\section{Susskind--Glogower operators and the Pegg--Barnett phase distribution}

\subsection{Premises and conventions}

Consider a single mode of the electromagnetic field with angular frequency $\omega$, annihilation operator $a$, commutator $[a,a^\dagger]=1$, number operator $N=a^\dagger a$ and Hamiltonian $H=\hbar\omega(N+\tfrac12)$. The number states, or Fock states, $|n\rangle$ with $n=0,1,2,\dots$ form a complete orthonormal basis, and $a|n\rangle=\sqrt n\,|n-1\rangle$. The mode is taken to be in a pure normalised state with a finite second moment of the photon number:
\begin{equation}
|\psi\rangle=\sum_{n=0}^\infty c_n|n\rangle,\qquad \sum_n|c_n|^2=1,\qquad \sum_n n^2|c_n|^2<\infty .
\label{eq:state}
\end{equation}
The Cauchy--Schwarz inequality turns the last condition into absolute summability,
\begin{equation}
A\equiv\sum_n|c_n|\le\Big[\sum_n\frac1{(n+1)^2}\Big]^{1/2}\Big[\sum_n(n+1)^2|c_n|^2\Big]^{1/2}<\infty .
\label{eq:abs}
\end{equation}
A Fourier series with coefficients $c_n$ therefore converges uniformly and may be integrated term by term.

The sign of the phase is fixed by writing the classical amplitude that corresponds to $a$ as $|\alpha|e^{i\phi}$. Phases are measured in radians and lie in a window $\theta_0\le\phi<\theta_0+2\pi$, where $\theta_0$ is a chosen reference. Integrals without limits run over this window. We write $\bar n=\langle N\rangle$, and $\Delta X$ for the standard deviation of a quantity $X$.

\subsection{The exponential phase operator}

The operator counterpart of the splitting into modulus and phase factor is a decomposition $a=EN^{1/2}$. Applied to $|n\rangle$ with $n\ge1$, it requires $E|n\rangle=|n-1\rangle$. Applied to the vacuum it gives zero on both sides and leaves $E|0\rangle$ undetermined.

No choice of $E|0\rangle$ makes $E$ unitary. A unitary operator preserves scalar products, so $E|0\rangle$ would be a unit vector orthogonal to all the vectors $E|n\rangle=|n-1\rangle$ with $n\ge1$. These vectors already form a complete basis, and a vector orthogonal to all of them is zero. Since $e^{i\Phi}$ is unitary whenever $\Phi$ is self-adjoint, no self-adjoint $\Phi$ on this space satisfies $a=e^{i\Phi}N^{1/2}$.

The choice $E|0\rangle=0$ defines the Susskind--Glogower operator and its adjoint,
\begin{equation}
E=(N+1)^{-1/2}a=\sum_{n=0}^\infty|n\rangle\langle n+1|,\qquad E^\dagger=\sum_{n=0}^\infty|n+1\rangle\langle n| .
\label{eq:E}
\end{equation}
Orthonormality reduces each of their two products to a single sum:
\begin{equation}
EE^\dagger=\sum_{n=0}^\infty|n\rangle\langle n|=1,\qquad
E^\dagger E=\sum_{n=0}^\infty|n+1\rangle\langle n+1|=1-|0\rangle\langle0| .
\label{eq:EE}
\end{equation}
Raising followed by lowering restores every state, whereas lowering followed by raising removes the vacuum component. Subtraction gives $[E,E^\dagger]=|0\rangle\langle0|$. Each term $|n\rangle\langle n+1|$ lowers the photon number by one, so that
\begin{equation}
[N,E]=-E,\qquad [N,E^\dagger]=E^\dagger .
\label{eq:NE}
\end{equation}

\subsection{Cosine, sine and their uncertainty relations}

The cosine and sine operators are the bounded Hermitian combinations
\begin{equation}
C=\frac{E+E^\dagger}{2},\qquad S=\frac{E-E^\dagger}{2i}.
\end{equation}
Inserting \eqref{eq:NE} gives their commutators with the photon number,
\begin{equation}
[N,C]=\frac{E^\dagger-E}{2}=-iS,\qquad [N,S]=-\frac{E+E^\dagger}{2i}=iC .
\end{equation}
Robertson's inequality, $\Delta X\,\Delta Y\ge\frac12|\langle[X,Y]\rangle|$, holds for Hermitian operators in a state on which $XY$ and $YX$ are defined. This condition is met here, because $C$ and $S$ shift $n$ by one unit and so preserve the finiteness of $\sum_n n^2|c_n|^2$. Hence
\begin{equation}
\Delta N\,\Delta C\ge\tfrac12|\langle S\rangle|,\qquad \Delta N\,\Delta S\ge\tfrac12|\langle C\rangle| .
\label{eq:unc}
\end{equation}
A nonzero mean cosine or sine thus requires a spread in photon number.

The vacuum projector of \eqref{eq:EE} enters the products of $C$ and $S$. Expanding them with the order of the factors kept, we find
\begin{align}
C^2&=\tfrac12+\tfrac14\big(E^2+E^{\dagger2}\big)-\tfrac14|0\rangle\langle0|,\label{eq:C2}\\
S^2&=\tfrac12-\tfrac14\big(E^2+E^{\dagger2}\big)-\tfrac14|0\rangle\langle0|,\\
[C,S]&=-\frac1{2i}[E,E^\dagger]=\frac i2|0\rangle\langle0| .
\end{align}
The sum $C^2+S^2=1-\frac12|0\rangle\langle0|$ differs from the identity, and $C$ does not commute with $S$. Two functions of one self-adjoint operator commute, so $C$ and $S$ are not the cosine and sine of a common angle operator.

\subsection{Eigenkets and the phase distribution}

For a ket $\sum_n d_n|n\rangle$, the eigenvalue equation of $E$ with eigenvalue $z$ reads $d_{n+1}=zd_n$, with the solution $d_n=z^nd_0$. A phase factor has modulus one, so we take $z=e^{i\phi}$ and set $d_0=1$:
\begin{equation}
|\phi\rangle=\sum_{n=0}^\infty e^{in\phi}|n\rangle,\qquad E|\phi\rangle=e^{i\phi}|\phi\rangle .
\label{eq:ket}
\end{equation}
These kets have infinite norm, but by \eqref{eq:abs} their overlap with $|\psi\rangle$ is finite. To evaluate their mutual overlap as a distribution, put $\xi=\phi-\phi'$ and insert a factor $r^n$ with $0<r<1$. The geometric series gives
\begin{equation}
\sum_{n=0}^\infty r^ne^{-in\xi}=\frac1{1-re^{-i\xi}}=\frac12+\frac{1-r^2-2ir\sin\xi}{2(1-2r\cos\xi+r^2)} .
\end{equation}
The real part of the last fraction is half the Poisson kernel, and that kernel tends to $2\pi\delta(\xi)$ as $r\to1$, with $\delta$ the $2\pi$-periodic delta function. Therefore
\begin{equation}
\langle\phi|\phi'\rangle=\pi\delta(\xi)+\frac12-\frac i2\cot\frac\xi2 ,
\end{equation}
where the cotangent is a principal value. Kets of different phase are not orthogonal. They do resolve the identity, since $\int e^{i(m-n)\phi}d\phi=2\pi\delta_{mn}$:
\begin{equation}
\frac1{2\pi}\int|\phi\rangle\langle\phi|\,d\phi=\sum_{m,n}\delta_{mn}|m\rangle\langle n|=1 .
\label{eq:res}
\end{equation}
Integrating $|\phi\rangle\langle\phi|/2\pi$ over part of the window gives a positive operator. Such operators add for disjoint parts and sum to the identity, so they form a positive-operator-valued measure. The Born rule for this measure assigns to $|\psi\rangle$ the probability density
\begin{equation}
P(\phi)=\frac{|\langle\phi|\psi\rangle|^2}{2\pi}=\frac1{2\pi}\Big|\sum_{n=0}^\infty c_ne^{-in\phi}\Big|^2 .
\label{eq:P}
\end{equation}
It is non-negative and periodic, continuous by \eqref{eq:abs} and normalised by \eqref{eq:res}. Free evolution multiplies $c_n$ by $e^{-in\omega t}$, apart from a common factor, so that $P(\phi,t)=P(\phi+\omega t,0)$. The distribution moves rigidly toward smaller phase at the rate $\omega$, as does the phase of the classical amplitude $\alpha e^{-i\omega t}$.

Denote averages over this density by $\langle F\rangle_P=\int F(\phi)P(\phi)\,d\phi$. Term-by-term integration gives, for integer $k\ge0$,
\begin{equation}
\langle e^{ik\phi}\rangle_P=\sum_{n=0}^\infty c_n^*c_{n+k}=\langle E^k\rangle .
\label{eq:mom}
\end{equation}
The case $k=1$ yields $\langle C\rangle=\langle\cos\phi\rangle_P$ and $\langle S\rangle=\langle\sin\phi\rangle_P$. The case $k=2$, combined with \eqref{eq:C2} and $\cos^2\phi=\frac12(1+\cos2\phi)$, yields
\begin{equation}
\langle C^2\rangle=\langle\cos^2\phi\rangle_P-\tfrac14|c_0|^2 .
\label{eq:vac}
\end{equation}
The operator $C$ and the random variable $\cos\phi$ have the same mean, and their variances differ by one quarter of the vacuum probability.

\subsection{The Pegg--Barnett construction}

The Pegg--Barnett prescription is to define a Hermitian phase operator on the space spanned by $|0\rangle,\dots,|s\rangle$, to compute expectation values there, and to let $s\to\infty$ afterwards. Divide the window into $s+1$ steps of size $\epsilon=2\pi/(s+1)$ and define
\begin{equation}
\theta_m=\theta_0+m\epsilon,\qquad |\theta_m\rangle=\frac1{\sqrt{s+1}}\sum_{n=0}^se^{in\theta_m}|n\rangle,\qquad m=0,\dots,s .
\end{equation}
For integer $l$, the finite geometric sum $\sum_{j=0}^se^{ijl\epsilon}$ equals $s+1$ when $l$ is a multiple of $s+1$ and vanishes otherwise. It follows that $\langle\theta_m|\theta_{m'}\rangle=\delta_{mm'}$. These $s+1$ states are thus an orthonormal basis of the truncated space, and
\begin{equation}
\Phi_s=\sum_{m=0}^s\theta_m|\theta_m\rangle\langle\theta_m|
\end{equation}
is Hermitian. Its exponential $U_s=e^{i\Phi_s}$ is unitary on that space and has the matrix elements
\begin{equation}
\langle n|U_s|n'\rangle=\frac{e^{il\theta_0}}{s+1}\sum_{m=0}^se^{iml\epsilon},\qquad l=n-n'+1 .
\end{equation}
Since $l$ ranges from $1-s$ to $s+1$, the sum is nonzero in two cases: $l=0$, which means $n'=n+1$, and $l=s+1$, which means $n=s$ and $n'=0$. Consequently
\begin{equation}
U_s=\sum_{n=0}^{s-1}|n\rangle\langle n+1|+e^{i(s+1)\theta_0}|s\rangle\langle0| .
\label{eq:U}
\end{equation}
The first part is the truncated operator $E$. The second sends the vacuum to $|s\rangle$, the one basis state that the first part does not reach, and thereby makes $U_s$ unitary.

To take the limit, introduce the phase wave function and its partial sums,
\begin{equation}
f(\phi)=\frac1{\sqrt{2\pi}}\sum_{n=0}^\infty c_ne^{-in\phi},\qquad f_s(\phi)=\frac1{\sqrt{2\pi}}\sum_{n=0}^sc_ne^{-in\phi},
\end{equation}
so that $P=|f|^2$. The weight of the eigenvalue $\theta_m$ is
\begin{equation}
w_m=|\langle\theta_m|\psi\rangle|^2=\epsilon\,|f_s(\theta_m)|^2 .
\label{eq:w}
\end{equation}
The weights add up to $\sum_{n\le s}|c_n|^2$, which tends to one, so normalising the truncated state would leave the limit unchanged. Let $T_s=\sum_{n>s}|c_n|$, which tends to zero by \eqref{eq:abs}. The triangle inequality gives $|f-f_s|\le T_s/\sqrt{2\pi}$ and bounds both $|f|$ and $|f_s|$ by $A/\sqrt{2\pi}$. Thus $|f_s|^2$ differs from $P$ by at most $AT_s/\pi$ at every phase. For a function $F$ continuous on the closed window, $\langle F(\Phi_s)\rangle=\sum_mF(\theta_m)w_m$, and with $(s+1)\epsilon=2\pi$ we obtain
\begin{equation}
\Big|\langle F(\Phi_s)\rangle-\epsilon\sum_{m=0}^sF(\theta_m)P(\theta_m)\Big|\le2AT_s\max|F| .
\end{equation}
The right side vanishes as $s\to\infty$. The sum on the left is a Riemann sum of the continuous function $FP$ and converges to its integral. Hence
\begin{equation}
\lim_{s\to\infty}\langle F(\Phi_s)\rangle=\int F(\phi)\,\frac1{2\pi}\Big|\sum_{n=0}^\infty c_ne^{-in\phi}\Big|^2d\phi .
\label{eq:limit}
\end{equation}
For every single-mode state satisfying \eqref{eq:state}, the Pegg--Barnett limit and the eigenkets of $E$ give the same phase distribution, \eqref{eq:P}.

Equation \eqref{eq:U} also accounts for the vacuum term in \eqref{eq:vac}. For $s\ge2$, the operator $\cos\Phi_s=\frac12(U_s+U_s^\dagger)$ maps $|0\rangle$ to a combination of $|1\rangle$ and $|s\rangle$, each with an amplitude of modulus $\frac12$. The vacuum expectation value of $\cos^2\Phi_s$ is therefore $\frac14+\frac14=\frac12$ for all such $s$. In $C|0\rangle=\frac12|1\rangle$ the second component is absent, and $\langle0|C^2|0\rangle=\frac14$. Squaring the operator and taking the limit do not commute.

\subsection{Phase variance and number states}

Taking $F=\phi$ and $F=\phi^2$ in \eqref{eq:limit} gives the limiting mean and variance,
\begin{equation}
\bar\phi=\langle\phi\rangle_P,\qquad(\Delta\phi)^2=\int(\phi-\bar\phi)^2P(\phi)\,d\phi .
\label{eq:var}
\end{equation}
Because $\phi$ is not a periodic function, the window has to be specified together with these quantities.

An uncertainty relation for $\Delta\phi$ follows from the wave function $f$. Multiplying $c_n$ by $n$ amounts to applying $i\,d/d\phi$ to $f$. By \eqref{eq:state}, $f$ is absolutely continuous with a square-integrable derivative. The functions $g_1=(\phi-\bar\phi)f$ and $g_2=if'-\bar nf$ have the norms $\Delta\phi$ and, by Parseval's theorem, $\Delta N$. Using $\mathrm{Re}(f^*f')=P'/2$ and integrating by parts, we find
\begin{equation}
\mathrm{Im}\int g_1^*g_2\,d\phi=\frac12\int(\phi-\bar\phi)P'\,d\phi=\frac12\big[2\pi P(\theta_0)-1\big],
\end{equation}
where the boundary term uses $P(\theta_0+2\pi)=P(\theta_0)$. The Cauchy--Schwarz inequality then gives
\begin{equation}
\Delta N\,\Delta\phi\ge\tfrac12\big|1-2\pi P(\theta_0)\big| .
\label{eq:Nphi}
\end{equation}

For a number state, the vacuum included, the sum in \eqref{eq:P} has a single term of modulus one. The density is uniform, $P=1/2\pi$, its mean is $\bar\phi=\theta_0+\pi$, and in any window
\begin{equation}
(\Delta\phi)^2=\frac1{2\pi}\int_{-\pi}^{\pi}x^2\,dx=\frac{\pi^2}{3}.
\label{eq:fock}
\end{equation}
This finite variance is compatible with $\Delta N=0$, because the right side of \eqref{eq:Nphi} vanishes for the uniform density. Likewise $\langle E\rangle=0$, and both sides of each relation in \eqref{eq:unc} vanish.

\subsection{Coherent states}

A coherent state of amplitude $\alpha=\sqrt{\bar n}\,e^{i\chi}$, with $\bar n>0$, has the coefficients
\begin{equation}
c_n=b_ne^{in\chi},\qquad b_n=\sqrt{p_n},\qquad p_n=e^{-\bar n}\frac{\bar n^n}{n!} .
\end{equation}
The Poisson distribution $p_n$ has the second, third and fourth central moments $\bar n$, $\bar n$ and $3\bar n^2+\bar n$. In particular $\Delta N=\sqrt{\bar n}$, and \eqref{eq:state} is satisfied. Centre the window on $\chi$ by choosing $\theta_0=\chi-\pi$, and put $x=\phi-\chi$. Collecting the terms of \eqref{eq:P} whose indices differ by $k$ gives
\begin{equation}
P=\frac1{2\pi}\Big[1+2\sum_{k=1}^\infty\rho_k\cos kx\Big],\qquad \rho_k=\sum_{n=0}^\infty b_nb_{n+k}=\langle\cos kx\rangle_P .
\label{eq:rho}
\end{equation}
The density is even in $x$, so $\bar\phi=\chi$. At $x=0$ all terms of $f$ are in phase and $P$ takes its maximum, while at the edge of the window they alternate in sign:
\begin{equation}
P(\chi)=\frac1{2\pi}\Big(\sum_nb_n\Big)^2,\qquad P(\theta_0)=\frac1{2\pi}\Big(\sum_n(-1)^nb_n\Big)^2 .
\label{eq:edge}
\end{equation}
Two integrations by parts give $\int_{-\pi}^\pi x^2\cos kx\,dx=4\pi(-1)^k/k^2$. Inserting \eqref{eq:rho} into \eqref{eq:var} therefore yields, for any $\bar n$,
\begin{equation}
(\Delta\phi)^2=\frac{\pi^2}{3}+4\sum_{k=1}^\infty\frac{(-1)^k}{k^2}\rho_k .
\label{eq:series}
\end{equation}

The same coefficients determine the quantities in \eqref{eq:unc}, since \eqref{eq:mom} gives $\langle E^k\rangle=\rho_ke^{ik\chi}$. The choice $\chi=\pi/2$ maximises $\langle S\rangle=\rho_1\sin\chi$ and makes $\langle C\rangle$ vanish. With \eqref{eq:C2} it leads to
\begin{equation}
\langle S\rangle=\rho_1,\qquad(\Delta C)^2=\tfrac12(1-\rho_2)-\tfrac14e^{-\bar n}.
\label{eq:cohC}
\end{equation}

\subsection{The strong-field limit}

To find the variance at large $\bar n$, we enclose it between two bounds that involve $\rho_1$ and $\rho_2$. Put $u=1-\cos x$, which lies between $0$ and $2$. For $|x|\le\pi$ we have $x^2=4\arcsin^2\sqrt{u/2}$. The Maclaurin series of the arcsine has non-negative coefficients and converges up to and including the argument one. Hence $x^2=2u+u^2G(u)$, where $G$ is non-negative and non-decreasing. Its largest value follows from $x=\pi$, $u=2$, and is $K=\pi^2/4-1$. Averaging over $P$ gives
\begin{equation}
2\langle u\rangle_P\le(\Delta\phi)^2\le2\langle u\rangle_P+K\langle u^2\rangle_P ,
\label{eq:sandwich}
\end{equation}
where, by \eqref{eq:rho} and $u^2=\frac32-2\cos x+\frac12\cos2x$,
\begin{equation}
\langle u\rangle_P=1-\rho_1,\qquad\langle u^2\rangle_P=2(1-\rho_1)-\tfrac12(1-\rho_2).
\label{eq:u}
\end{equation}
The recurrence $b_{n-1}=b_n\sqrt{n/\bar n}$ turns both coefficients into Poisson averages:
\begin{equation}
\rho_1=\sum_np_n\sqrt{\frac n{\bar n}},\qquad\rho_2=\frac1{\bar n}\sum_np_n\sqrt{n(n-1)} .
\end{equation}

For $\rho_1$, set $v=\sqrt{n/\bar n}$ and $y=v^2-1=(n-\bar n)/\bar n$. Multiplying out both sides verifies the polynomial identity
\begin{equation}
1+\frac y2-\frac{y^2}8+\frac{y^3}{16}-v=\frac{(v-1)^4(v^2+4v+5)}{16}.
\label{eq:poly}
\end{equation}
For $v\ge0$ we have $0<v^2+4v+5\le5(v+1)^4$, so the right side lies between $0$ and $5y^4/16$. The Poisson averages of $y$, $y^2$, $y^3$ and $y^4$ are $0$, $1/\bar n$, $1/\bar n^2$ and $3/\bar n^2+1/\bar n^3$. Averaging \eqref{eq:poly} and doubling the result gives
\begin{equation}
\frac1{4\bar n}-\frac1{8\bar n^2}\le2(1-\rho_1)\le\frac1{4\bar n}+B,\qquad B=\frac7{4\bar n^2}+\frac5{8\bar n^3}.
\label{eq:r1}
\end{equation}

For $\rho_2$, the inequality between the geometric and arithmetic means gives $\sqrt{n(n-1)}\le n-\frac12$ for $n\ge1$, and the term $n=0$ contributes nothing. Summing over $n\ge1$, we find $\rho_2\le1-(1-e^{-\bar n})/2\bar n$. When this bound and \eqref{eq:r1} are inserted into \eqref{eq:u}, the terms $1/(4\bar n)$ cancel and leave
\begin{equation}
\langle u^2\rangle_P\le B+\frac{e^{-\bar n}}{4\bar n}.
\end{equation}
With $1+K=\pi^2/4$, the bounds \eqref{eq:sandwich} become
\begin{equation}
-\frac1{8\bar n^2}\le(\Delta\phi)^2-\frac1{4\bar n}\le\frac{\pi^2}4B+\frac{Ke^{-\bar n}}{4\bar n}.
\label{eq:bounds}
\end{equation}
Both outer members are of order $\bar n^{-2}$ at large $\bar n$. For a coherent state, with the window centred on its mean phase, we have thus proved
\begin{equation}
(\Delta\phi)^2=\frac1{4\bar n}+O(\bar n^{-2}),\qquad\Delta N\,\Delta\phi\to\frac12\qquad(\bar n\to\infty).
\label{eq:strong}
\end{equation}

\subsection{Numerical illustration: coherent pulses at 1550 nm}

Take coherent pulses of vacuum wavelength $\lambda=1550$ nm with mean photon numbers $0.5$, $2$ and $10$. Each pulse is modelled as one excitation of a single mode of frequency $\omega=2\pi c/\lambda$, with $\chi=\pi/2$ and the window centred on $\chi$. The photon energy is $\hbar\omega=0.800$ eV and the optical period is $5.17$ fs. The wavelength does not appear in \eqref{eq:rho}. It sets the mean energy $\bar n\hbar\omega$ above the vacuum and the time $\Delta\phi/\omega$ in which the distribution moves by one standard deviation.

The table follows from \eqref{eq:rho}--\eqref{eq:cohC}. The coefficients $b_n$ are kept up to $n=40$, which omits a probability of $1.8 \times 10^{-13}$ for the strongest pulse.

\begin{center}
\begin{tabular}{lccc}
\hline
$\bar n$ & 0.5 & 2 & 10\\
\hline
$\bar n\hbar\omega$ (eV) & 0.400 & 1.60 & 8.00\\
$\rho_1$ & 0.6165 & 0.8972 & 0.9868\\
$\rho_2$ & 0.2889 & 0.6977 & 0.9485\\
$P(\chi)$ (rad$^{-1}$) & 0.501 & 1.03 & 2.49\\
$(\Delta\phi)^2$ (rad$^2$) & 1.0706 & 0.2394 & 0.0265\\
$1/(4\bar n)$ & 0.5000 & 0.1250 & 0.0250\\
$\Delta\phi/\omega$ (fs) & 0.851 & 0.403 & 0.134\\
$\Delta N\,\Delta\phi$ & 0.732 & 0.692 & 0.515\\
$\frac12|1-2\pi P(\theta_0)|$ & 0.411 & 0.492 & 0.500\\
$\Delta N\,\Delta C$ & 0.319 & 0.484 & 0.507\\
$\frac12|\langle S\rangle|$ & 0.308 & 0.449 & 0.493\\
\hline
\end{tabular}
\end{center}

The last four rows satisfy \eqref{eq:Nphi} and the first relation of \eqref{eq:unc} for each pulse. For the weakest pulse, the weights \eqref{eq:w} give a variance of $\Phi_s$ equal to $1.0819$ rad$^2$ at $s=7$ and $1.0714$ rad$^2$ at $s=31$. These values approach the $1.0706$ rad$^2$ obtained from the eigenkets of $E$, in accordance with \eqref{eq:limit}.

All three variances lie below the number-state value $\pi^2/3=3.29$ rad$^2$ and above $1/(4\bar n)$. Their ratios to $1/(4\bar n)$ are $2.14$, $1.92$ and $1.06$, in order of increasing $\bar n$. The variance thus exceeds the leading term of \eqref{eq:strong} by more than half for the two weaker pulses, and by less than a tenth at $\bar n=10$.

The phase variance of a coherent state falls steadily with $\bar n$, from near the number-state value $\pi^2/3$ toward the line $1/(4\bar n)$, as the logarithmic plot of \eqref{eq:series} shows for a window centred on $\chi$. It lies below that line in the weakest fields, where $1/(4\bar n)$ diverges, crosses it, and then approaches it from above. The two bounds \eqref{eq:sandwich} enclose the variance throughout and close in on it as the field grows.

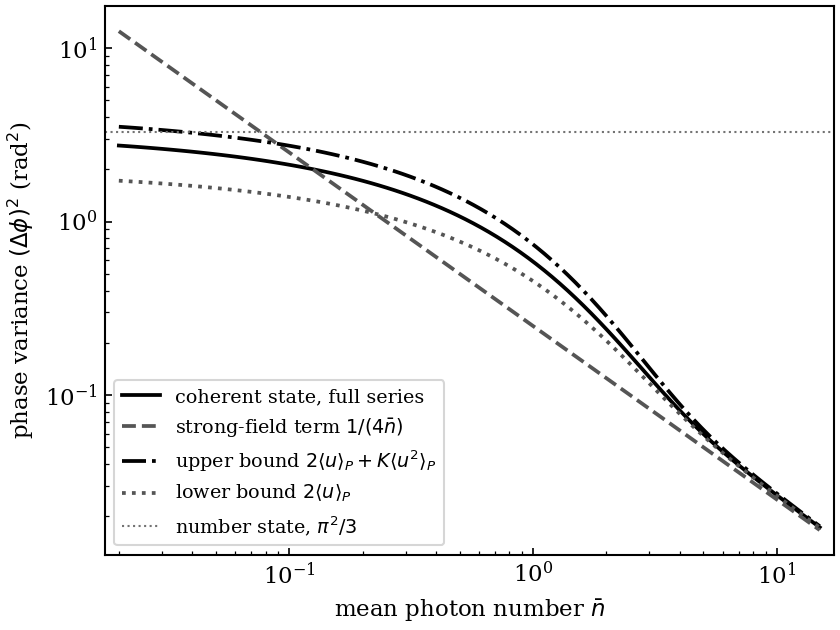

